# One surface parameter at a CdSe/ZnS interface

## Problem

A CdSe layer, material A, fills $|z|<d$ between two thick ZnS barriers, material B. It is grown along the hexagonal axis and is $N=6$ unit cells thick. The lattice constant is $c=7.0152$ Å (compiled value listed by PVEducation, temperature not stated).

The electron is described by a spinless single-band envelope function $F(z)$ with zero in-plane wave vector. There is no magnetic field. The other data are assumed parameters of a model:

| Quantity | Assumed value |
|---|---|
| mass in A | $m_A=0.12\,m_e$ |
| mass in B | $m_B=0.25\,m_e$ |
| conduction-band step from A up to B | $V=1.0$ eV |
| surface parameter of each interface | $U=0.10$ eV nm |

Here $m_e$ is the free-electron mass. Energies are counted from the conduction-band edge of A. The potential is constant within each material. The two interfaces are mirror images, and each has its own local condition.

**(a)** Find the general self-adjoint condition that links $F$ and $F'/m$ across a transmitting interface, and count its parameters.

**(b)** Test the proposal "$F$ and $F'$ are both continuous".

**(c)** Show that continuity of $F$ leaves one surface parameter.

**(d)** Find the lowest even state with $0<E<V$, and the shift that $U$ causes.

## Solution

### Step 1. What does the interface contribute?

Study one interface first, with A on $z<0$ and B on $z>0$. On each side

$$H F=-\frac{\hbar^2}{2m}F''+V(z)F ,$$

with $m$ and $V(z)$ constant there. Let $F$, $G$ and their second derivatives be square integrable on each side, so that boundary terms at infinity vanish. Collect the interface values in

$$f=\begin{pmatrix}F\\F'/m\end{pmatrix},\qquad g=\begin{pmatrix}G\\G'/m\end{pmatrix},\qquad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

**Pause and predict.** Integrate $\langle G|HF\rangle-\langle HG|F\rangle$ by parts. Which terms survive?

The real potential cancels. The upper limit of the A integral and the lower limit of the B integral enter with opposite signs:

$$\langle G|HF\rangle-\langle HG|F\rangle=\frac{\hbar^2}{2}\left(g_B^\dagger Jf_B-g_A^\dagger Jf_A\right).$$

How many conditions may be chosen? Start from the operator restricted to functions whose $F$ and $F'$ vanish at the interface. For its adjoint, the equation $H^\dagger F=\pm i\varepsilon F$ with $\varepsilon>0$ has one decaying exponential on each side, hence two solutions for each sign. The deficiency indices are $(2,2)$. By von Neumann's theorem the self-adjoint extensions form a family labelled by $U(2)$, which has four real parameters.

Call an interface transmitting if its condition has the form $f_B=Mf_A$, with $M$ a $2\times2$ matrix.

### Step 2. Which matrices are allowed?

**Pause and predict.** The vectors $f_A$ and $g_A$ can be chosen freely. What must $M$ satisfy?

The boundary terms cancel for every choice if and only if

$$M^\dagger JM=J .$$

This makes $H$ symmetric. Self-adjointness also requires that the adjoint admit no further functions. A function $G$ in the adjoint's domain obeys $g_B^\dagger JMf_A=g_A^\dagger Jf_A$ for all $f_A$. Since $JM=(M^\dagger)^{-1}J$, it follows that $(M^{-1}g_B)^\dagger=g_A^\dagger$, or $g_B=Mg_A$. Thus $G$ obeys the same condition as $F$, and $H$ is self-adjoint.

Next, take the determinant of $M^\dagger JM=J$. It gives $|\det M|=1$, so write $\det M=e^{2i\theta}$. Every $2\times2$ matrix also obeys

$$M^{\mathsf T}JM=(\det M)\,J .$$

Comparing the two relations gives $M^{\mathsf T}=(\det M)M^\dagger$, and transposing gives $M=e^{2i\theta}M^*$.

**Pause and predict.** Which multiple of $M$ is real?

Define $T=e^{-i\theta}M$. Then $T^*=e^{i\theta}M^*=e^{-i\theta}M=T$, and $\det T=e^{-2i\theta}\det M=1$. The general transmitting condition is therefore

$$\boxed{\begin{pmatrix}F\\F'/m\end{pmatrix}_B=e^{i\theta}\,T\begin{pmatrix}F\\F'/m\end{pmatrix}_A,\qquad T\ \text{real},\quad \det T=1 .}$$

A real $2\times2$ matrix with unit determinant has three free parameters. With $\theta$ there are four.

For a spinless envelope, time reversal is complex conjugation. If it maps the domain of $H$ onto itself, then $f_B=Mf_A$ and $f_B^*=Mf_A^*$ hold together, so $M$ is real. This leaves $e^{i\theta}=\pm1$. The sign can be absorbed into $T$, because $\det(-T)=\det T$. **Three interface parameters remain**, which answers (a).

### Step 3. Test a tempting proposal

**Pause and predict.** If $F$ and $F'$ are both continuous, what is the matrix that acts on $(F,F'/m)$?

Continuity of $F'$ means $(F'/m)_B=(m_A/m_B)(F'/m)_A$. The matrix is diagonal with entries 1 and $m_A/m_B$, and its determinant is

$$\frac{m_A}{m_B}=\frac{0.12\,m_e}{0.25\,m_e}=0.480.$$

It is not 1, so the proposal in (b) fails. The physical meaning follows from setting $G=F$:

$$f^\dagger Jf=2i\,\mathrm{Im}\left(F^*\frac{F'}{m}\right)=\frac{2i}{\hbar}\,j ,$$

where $j$ is the probability current. The proposal would make the current in B equal to $0.480$ times the current in A.

### Step 4. Isolate the surface parameter

Write the entries of $T$ as $t_{11},t_{12},t_{21},t_{22}$. Continuity of $F$ for every $f_A$ requires $t_{11}=1$ and $t_{12}=0$.

**Pause and predict.** What does the determinant now say about $t_{22}$ and $t_{21}$?

It forces $t_{22}=1$ and leaves $t_{21}$ free. Since $t_{21}$ has the unit 1/(mass × length), define $U=\hbar^2t_{21}/2$, which has the unit energy × length. Then

$$F_B=F_A,\qquad \left(\frac{F'}{m}\right)_B-\left(\frac{F'}{m}\right)_A=\frac{2U}{\hbar^2}F .$$

This is the one-parameter condition asked for in (c). Its sign convention takes A on the left and B on the right, as at $z=+d$. An even function that satisfies it there also satisfies the mirrored condition at $z=-d$.

### Step 5. Derive the energy equation

For an even state with $0<E<V$, take

$$F=\cos kz\ \ (|z|<d),\qquad F=Ce^{-\kappa(|z|-d)}\ \ (|z|>d),$$

$$k=\frac{\sqrt{2m_AE}}{\hbar},\qquad \kappa=\frac{\sqrt{2m_B(V-E)}}{\hbar}.$$

Continuity at $z=d$ gives $C=\cos kd$. The second interface condition becomes

$$-\frac{\kappa}{m_B}\cos kd+\frac{k}{m_A}\sin kd=\frac{2U}{\hbar^2}\cos kd .$$

Here $\cos kd\neq0$, since otherwise the equation would also require $\sin kd=0$. Dividing by it,

$$\frac{k}{m_A}\tan kd=\frac{\kappa}{m_B}+\frac{2U}{\hbar^2}.$$

Multiply by $m_Ad$ and set

$$x=kd,\qquad x_V=\frac{d\sqrt{2m_AV}}{\hbar},\qquad u=\frac{2m_AdU}{\hbar^2}.$$

The energy equation is then free of units:

$$x\tan x=\sqrt{\frac{m_A}{m_B}\left(x_V^2-x^2\right)}+u .$$

### Step 6. Insert the data

The layer thickness and half-thickness are

$$2d=Nc=6\times 0.70152\ \text{nm}=4.209\ \text{nm},\qquad d=2.105\ \text{nm}.$$

The energy scale of the layer is

$$\frac{\hbar^2}{2m_Ad^2}=71.68\ \text{meV}.$$

Therefore

$$x_V=\sqrt{\frac{V}{\hbar^2/(2m_Ad^2)}}=3.735,\qquad u=\frac{U/d}{\hbar^2/(2m_Ad^2)}=0.6629.$$

In the second expression $U/d$ is an energy, so $u$ has no unit.

**Pause and predict.** Does the positive $U$ raise or lower the level?

Because $x_V>\pi/2$, the whole interval $0<x<\pi/2$ lies below the barrier edge. There the left side of the energy equation rises from 0 without bound. The right side is positive and falls. They cross once, and this crossing is the lowest even state in the required energy range. Adding $u>0$ lifts the right side and moves the crossing to larger $x$, so the level rises.

Solving the equation numerically gives

| Interface | $x$ | $E=x^2\hbar^2/(2m_Ad^2)$ |
|---|---|---|
| $U=0$ | 1.138 | 92.86 meV |
| $U=0.10$ eV nm | 1.202 | 103.6 meV |

The answer to (d) for this model layer is

$$\boxed{E=104\ \text{meV},\qquad E-E_{U=0}=10.7\ \text{meV}.}$$

Step 6 is illustrated by the lowest even level $E$ as a function of the surface parameter $U$ for layers of 4, 6 and 8 unit cells, with $m_A=0.12\,m_e$, $m_B=0.25\,m_e$ and $V=1.0$ eV held fixed. Each level rises with $U$ from its value at $U=0$, and the same $U$ shifts it more in a thinner layer.

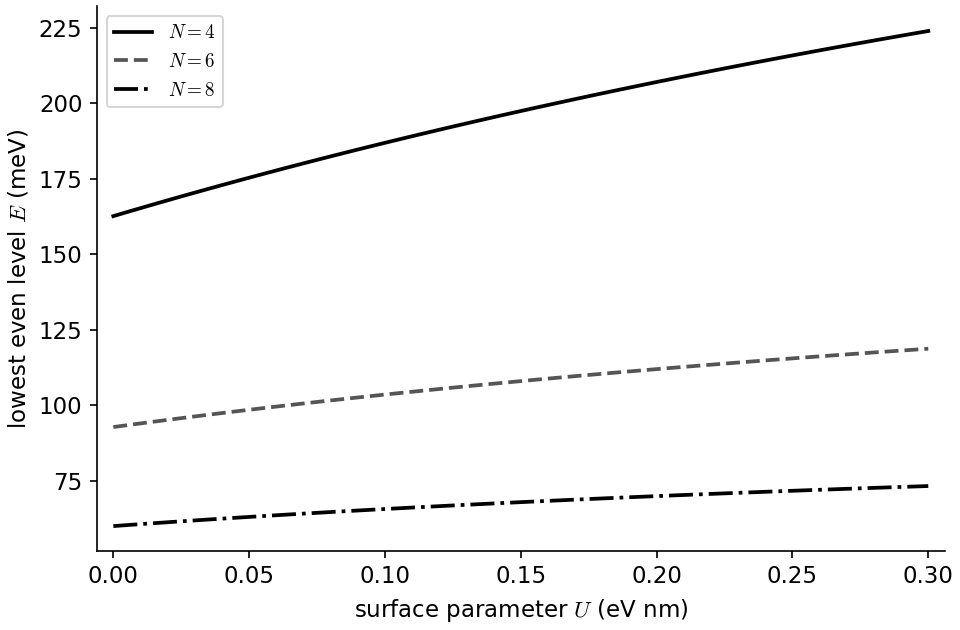

### Step 7. Check the interface balance

**Pause and predict.** Multiply the equation for $k$ and $\kappa$ by $\hbar^2/2$. Which unit should each term carry?

Each term is an energy times a length. For the state with the surface parameter,

$$k=0.5712\ \text{nm}^{-1},\qquad \kappa=2.425\ \text{nm}^{-1}.$$

The side belonging to A is

$$\frac{\hbar^2k}{2m_A}\tan kd=0.4696\ \text{eV nm}.$$

The barrier and surface terms add to

$$\frac{\hbar^2\kappa}{2m_B}+U=0.3696\ \text{eV nm}+0.10\ \text{eV nm}=0.4696\ \text{eV nm}.$$

The two sides agree, so the computed state satisfies the self-adjoint interface condition with the assumed surface parameter.